## Mean ligand conversion under photon shot noise

### Model and conventions

A tin-oxo cluster resist is modelled as a set of equal volume elements, called voxels. Each voxel holds $M$ equivalent ligands bound to tin. The ligand is the light-sensitive generator of this model: an absorbed photon can cleave it, and a cleaved ligand counts as converted. The conversion of a voxel is the fraction of its $M$ ligands that has been cleaved. Four premises define the model.

1. The number $n$ of photons absorbed in a voxel is a Poisson variable with mean $N>0$:
$$P_n=e^{-N}\frac{N^n}{n!},\qquad n=0,1,2,\dots \tag{1}$$

2. Each absorbed photon multiplies the survival probability of every ligand in its voxel by the same factor $e^{-c}$, with $c>0$. The factor does not depend on how many photons came before.

3. A photon absorbed in one voxel cleaves no ligand in another voxel.

4. All ligands are intact before exposure.

The quantities $n$, $N$ and $c$ are pure numbers. Angle brackets denote the average over the Poisson distribution (1). The abbreviation
$$p=1-e^{-c},\qquad 0<p<1, \tag{2}$$
is the probability that a single photon cleaves a given intact ligand.

The noiseless reference is a resist in which every voxel receives the same dose $N$ and in which survival follows the same exponential law. Its conversion is
$$X_0=1-e^{-cN}. \tag{3}$$
For integer $N$ this is the expected conversion of a voxel that absorbs exactly $N$ photons. For other values of $N$, equation (3) defines the reference by continuous interpolation of that law.

### Conversion at a fixed photon number

By premise 4 the survival probability starts at 1. By premise 2 it is multiplied by $e^{-c}$ a total of $n$ times, so a ligand in a voxel with $n$ absorbed photons survives with probability
$$S_n=\left(e^{-c}\right)^n=e^{-cn}. \tag{4}$$

Let $x_i=1$ if ligand $i$ is cleaved and $x_i=0$ if it is intact. The expected conversion at given $n$ is
$$\frac1M\sum_{i=1}^{M}\mathrm{E}[x_i\,|\,n]=\frac1M\,M\,(1-S_n)=1-e^{-cn}. \tag{5}$$
This step uses the linearity of the expectation. It requires no independence between ligands of the same voxel, and $M$ cancels. The mean conversion is therefore the same for every ligand count.

### Average over the photon number

The mean survival is the average of (4) with the weights (1):
$$\langle S\rangle=\sum_{n=0}^{\infty}e^{-N}\frac{N^n}{n!}\,e^{-cn}
=e^{-N}\sum_{n=0}^{\infty}\frac{\left(Ne^{-c}\right)^n}{n!}. \tag{6}$$
The remaining sum is the exponential series with argument $Ne^{-c}$, which converges for every finite argument. Hence
$$\langle S\rangle=e^{-N}\,e^{Ne^{-c}}=e^{-N(1-e^{-c})}=e^{-pN}. \tag{7}$$
The mean conversion follows from (5) and (7):
$$\boxed{\;\langle X\rangle=1-\exp\!\left[-N\left(1-e^{-c}\right)\right]\;} \tag{8}$$

Equations (3) and (8) have the same form. The noiseless exponent contains $c$, and the averaged exponent contains $p=1-e^{-c}$.

### Proof that the mean lies below the noiseless value

The comparison rests on one inequality:
$$e^{y}>1+y\qquad\text{for real } y\neq0. \tag{9}$$
To prove it, take $f(y)=e^y-1-y$. Its derivative $e^y-1$ is negative for $y<0$ and positive for $y>0$. Thus $f$ falls up to $y=0$ and rises afterwards, and since $f(0)=0$, it is positive at every other point.

With $y=-c$, inequality (9) gives $e^{-c}>1-c$, so $p<c$. Multiplication by $-N<0$ reverses the inequality to $-pN>-cN$, and the exponential function preserves the order:
$$e^{-pN}>e^{-cN}\quad\Longrightarrow\quad\langle X\rangle<X_0\qquad(N>0,\ c>0). \tag{10}$$

The same inequality shows where the loss comes from. Set $y=-c(n-N)$ in (9), allow equality at $n=N$, and multiply by $e^{-cN}$:
$$e^{-cn}\ \ge\ e^{-cN}\left[1-c(n-N)\right]. \tag{11}$$
The right-hand side is the tangent to the survival curve at $n=N$. Its average is $e^{-cN}$, because $\langle n-N\rangle=0$. The survival curve lies above this tangent at every $n\neq N$, and the Poisson distribution gives such values a positive probability. The average survival therefore exceeds $e^{-cN}$. In terms of conversion, a voxel with too few photons loses more than a voxel with an equal excess gains.

### The same result from counting cleavage events

A microscopic picture that satisfies premise 2 gives an independent derivation. Let each absorbed photon make one attempt on a given ligand, and let each attempt succeed with probability $p$, independently of the others. The ligand is cleaved if at least one attempt succeeds. Attempts on a ligand that is already cleaved are counted too, although they change nothing.

At fixed $n$ the number $k$ of successful attempts is binomial. Its distribution after averaging over $n$ is
$$Q_k=\sum_{n=k}^{\infty}e^{-N}\frac{N^n}{n!}\,\frac{n!}{k!\,(n-k)!}\,p^k(1-p)^{n-k}. \tag{12}$$
Cancel $n!$ and write $n=k+m$:
$$Q_k=e^{-N}\frac{(pN)^k}{k!}\sum_{m=0}^{\infty}\frac{\left[(1-p)N\right]^m}{m!}
=e^{-N}\frac{(pN)^k}{k!}\,e^{(1-p)N}=e^{-pN}\frac{(pN)^k}{k!}. \tag{13}$$
Successful attempts are thus Poisson distributed with mean $pN$. The ligand survives if $k=0$, which has probability $Q_0=e^{-pN}$, in agreement with (7).

This picture also explains the two exponents. If exactly $N$ photons are absorbed, with $N$ an integer, the ligand survives with probability $(1-p)^N=e^{-cN}$. The mean number of successful attempts is $pN$ in both cases, but the probability of having none is larger when the photon number fluctuates.

### Size of the loss

The conversion lost to shot noise is
$$\Delta=X_0-\langle X\rangle=e^{-pN}-e^{-cN}. \tag{14}$$

**Dependence on dose.** At fixed $c$,
$$\frac{d\Delta}{dN}=ce^{-cN}-pe^{-pN}=e^{-cN}\left[c-p\,e^{(c-p)N}\right]. \tag{15}$$
Because $c>p$, the bracket decreases with $N$. It is positive at $N=0$ and changes sign once, at
$$N^*=\frac{\ln(c/p)}{c-p}. \tag{16}$$
The loss rises from zero up to $N=N^*$ and falls back towards zero at larger dose.

**Dose that restores the conversion.** Let the mean photon number be raised to $N'$ at unchanged $c$. The mean conversion equals the original noiseless value $X_0$ if $pN'=cN$, so
$$\frac{N'}{N}=\frac{c}{1-e^{-c}}>1. \tag{17}$$
This factor is independent of $N$.

**Many weak photons.** Now hold the product $D=cN$ fixed and vary $N$, so that $c=D/N$. The noiseless conversion $1-e^{-D}$ stays constant, while the averaged exponent becomes
$$pN=N\left(1-e^{-D/N}\right). \tag{18}$$
Its derivative with respect to $N$ is
$$\frac{d(pN)}{dN}=1-\left(1+\frac DN\right)e^{-D/N}>0, \tag{19}$$
where the sign follows from (9) with $y=D/N$. The mean conversion thus rises with $N$ at fixed $D$. Expansion of the exponential in (18) gives
$$pN=D-\frac{D^2}{2N}+O(N^{-2}), \tag{20}$$
and insertion into (14) gives
$$\Delta=\frac{D^2}{2N}\,e^{-D}+O(N^{-2}). \tag{21}$$
The loss vanishes as $N\to\infty$ at fixed $D$. The leading term equals $\tfrac12c^2e^{-cN}\times N$: half the second derivative of the survival curve at $n=N$, multiplied by the Poisson variance $N$.

**Strong photons.** For $c\to\infty$ at fixed $N$, $p\to1$ and $\langle X\rangle\to1-e^{-N}$, while $X_0\to1$. The remaining loss $e^{-N}$ is the probability $P_0$ that a voxel absorbs no photon.

### Spread between voxels

The mean does not describe how unevenly the voxels are converted. The spread of the expected conversion (5) caused by the photon number follows from the second moment of $S_n$. Since $S_n^2=e^{-2cn}$, equation (7) applies with $c$ replaced by $2c$:
$$\langle S^2\rangle=e^{-N(1-e^{-2c})}. \tag{22}$$
From $e^{-c}=1-p$ one has $1-e^{-2c}=1-(1-p)^2=2p-p^2$. The variance is therefore
$$\sigma^2=\langle S^2\rangle-\langle S\rangle^2
=e^{-2pN+p^2N}-e^{-2pN}=e^{-2pN}\left(e^{p^2N}-1\right). \tag{23}$$
Conversion and survival add up to 1, so $\sigma$ is also the standard deviation of $1-e^{-cn}$ between voxels. It contains the photon contribution; the random choice of which ligands are cleaved at given $n$ is averaged out in (5).

### Numerical illustration: a tin-oxo voxel

Consider a model tin-oxo resist with a mean of $N=$ 2 absorbed photons per voxel and an assumed exponent $c=$ 0.5. The results below belong to this model. One photon cleaves a given intact ligand with probability $p=$ 0.3935.

The noiseless conversion from (3) is
$$X_0=1-e^{-cN}=0.6321.$$
The mean conversion from (8) is
$$\langle X\rangle=1-e^{-pN}=0.5448.$$
Shot noise thus lowers the mean conversion by $\Delta=$ 0.0874.

The average can be followed term by term. The third column is the expected conversion at the stated photon number; in the last row it is the average over all voxels of that group. The fourth column is the product of the second and third.

| Photons $n$ | Probability | Conversion | Contribution to $\langle X\rangle$ |
|---|---|---|---|
| 0 | 0.1353 | 0 | 0 |
| 1 | 0.2707 | 0.3935 | 0.1065 |
| 2 | 0.2707 | 0.6321 | 0.1711 |
| 3 | 0.1804 | 0.7769 | 0.1402 |
| 4 | 0.0902 | 0.8647 | 0.0780 |
| 5 or more | 0.0527 | 0.9300 | 0.0490 |

The row $n=2$ has the noiseless conversion. Relative to it, voxels with zero or one photon lower the mean by 0.1501, and voxels with three or more photons raise it by 0.0628. The difference is the loss $\Delta$ found above.

At this value of $c$ the loss is greatest at $N^*=$ 2.249, where it amounts to 0.0879. The leading term of (21), evaluated with $D=cN$, gives 0.0920 for the loss at the chosen dose. The standard deviation of the expected conversion between voxels is $\sigma=$ 0.2743, which is larger than the shift of the mean.

To bring the mean conversion up to $X_0$ at unchanged $c$, the mean photon number must be multiplied by 1.271, according to (17). It then becomes $N'=$ 2.541 absorbed photons per voxel.

Conversion is plotted against the mean photon number $N$ at fixed $c=$ 0.5, for the noiseless reference $X_0$ and for the mean $\langle X\rangle$ under shot noise. The mean curve lies below the noiseless one at every $N>0$. It reaches the horizontal line, the noiseless conversion at $N=$ 2, only at $N'=$ 2.541.

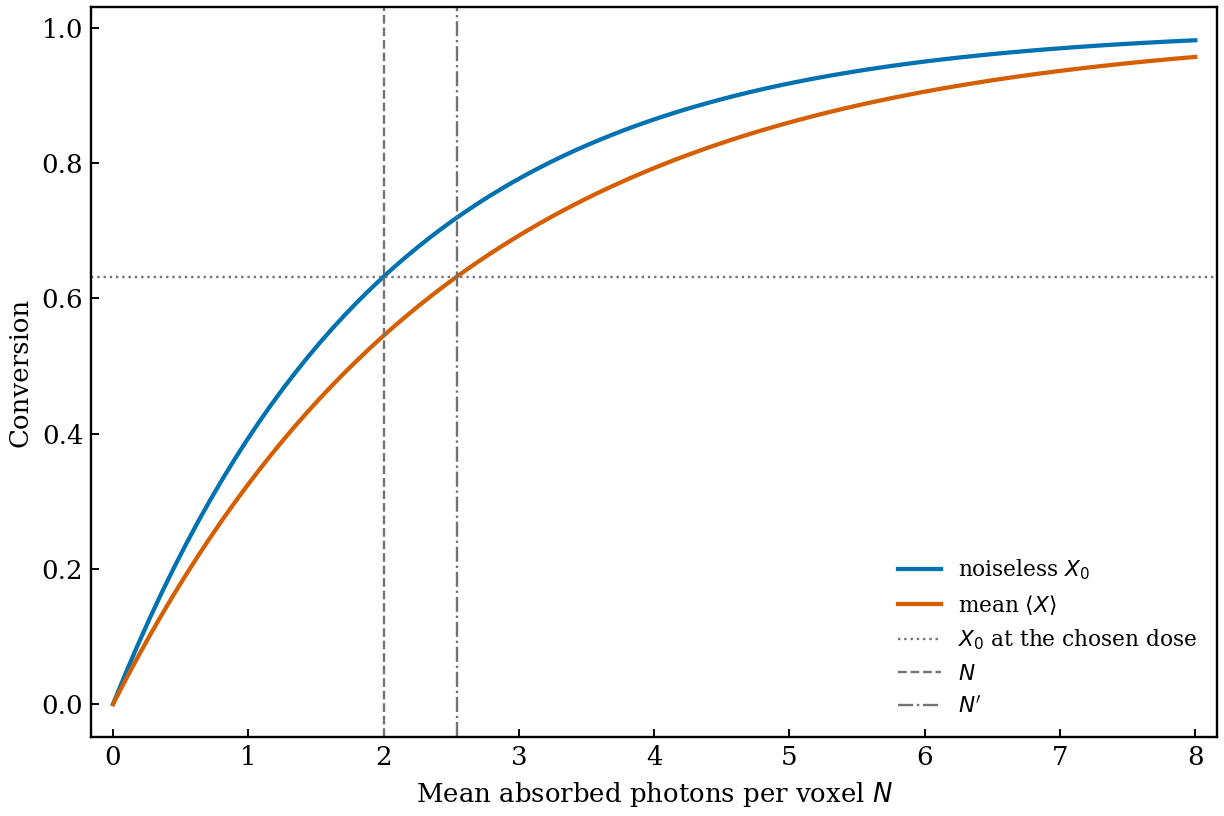

